# Choosing the spread of an implanted layer

Donors implanted into p-type silicon form an n-type layer whose concentration follows a Gaussian in depth, centred at $R_p = 45$ nm. Annealing sets its standard deviation, the straggle $s$. The figure compares three straggles in a model at 500 K, with background doping $N_b = 1.9\times10^{15}$ cm⁻³. All donors are ionised, and depletion at the surface and junction is neglected; including it would remove carriers, a serious correction for the lightest doses. $R_s$ is the sheet resistance and $q$ the elementary charge.

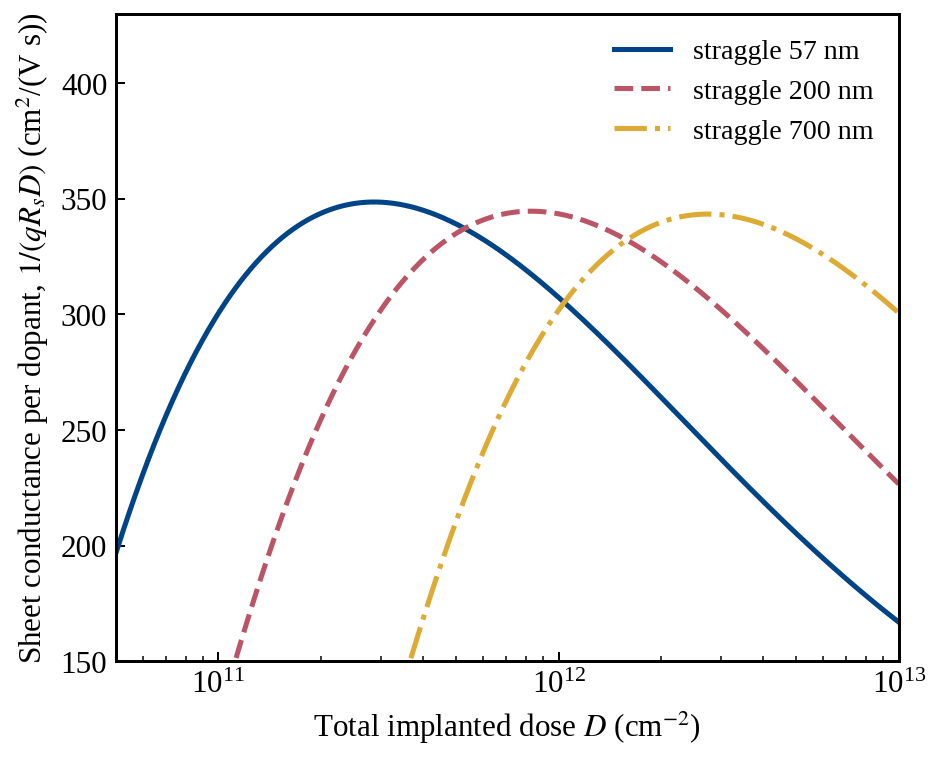

## Exercise

**a)** Which straggle gives the lowest sheet resistance at each dose in the plotted range?

**b)** Two curves cross at a dose where the third option is better than both. Find this dose $D$ and the sheet resistances of all three layers there.

**c)** Do the two layers that tie in (b) conduct in the same way? For all three layers, estimate the fraction of the dose cancelled by the background above the junction, $N_b x_j/D$, and the mean carrier mobility. The junction depth is

$$x_j = R_p + s\sqrt{2\ln(N_0/N_b)}, \qquad N_0 = D/w.$$

Here $N_0$ is the peak concentration. In order of increasing straggle, the effective width $w$ is 112, 295 and 922 nm, and the fraction $f$ of the donors lying beyond the junction, outside the n-type layer, is 0.4%, 1.4% and 5.9% at the dose of (b).

## Solution

**a)** At fixed dose, the highest curve means the lowest $R_s$. Following the upper envelope, 57 nm is best up to about $5\times10^{11}$ cm⁻², 200 nm from there to about $1.6\times10^{12}$ cm⁻², and 700 nm beyond.

**b)** The blue and yellow curves cross beneath the red one, at $D \approx 1.0\times10^{12}$ cm⁻². Their common height is about 305 cm²/(V s), so

$$R_s = \frac{1}{(1.602\times10^{-19})(1.0\times10^{12})(305)} \approx 20.5\ \text{kΩ per square}.$$

The red curve, at about 343, gives 18.2 kΩ per square, 11% less.

**c)** The mean mobility is the height of the curve divided by the fraction of the dose left as carriers, $1 - f - N_b x_j/D$.

| Straggle (nm) | $N_0$ (cm⁻³) | $x_j$ (nm) | Cancelled | Mean mobility (cm²/(V s)) |
|---|---|---|---|---|
| 57 | $8.9\times10^{16}$ | 203 | 4% | 318 |
| 200 | $3.4\times10^{16}$ | 525 | 10% | 387 |
| 700 | $1.1\times10^{16}$ | 1350 | 26% | 446 |

The tied layers conduct differently. The narrow one keeps nearly all its carriers, but crowded dopants scatter them strongly. The wide one has faster carriers but loses almost a third of its donors: a quarter compensate the background above its much deeper junction, and 6% lie beyond it. The middle layer wins because it pays moderately on both accounts.

This also explains the order in (a). As the dose grows, compensation takes a smaller share while scattering worsens, so the advantage passes to wider profiles.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
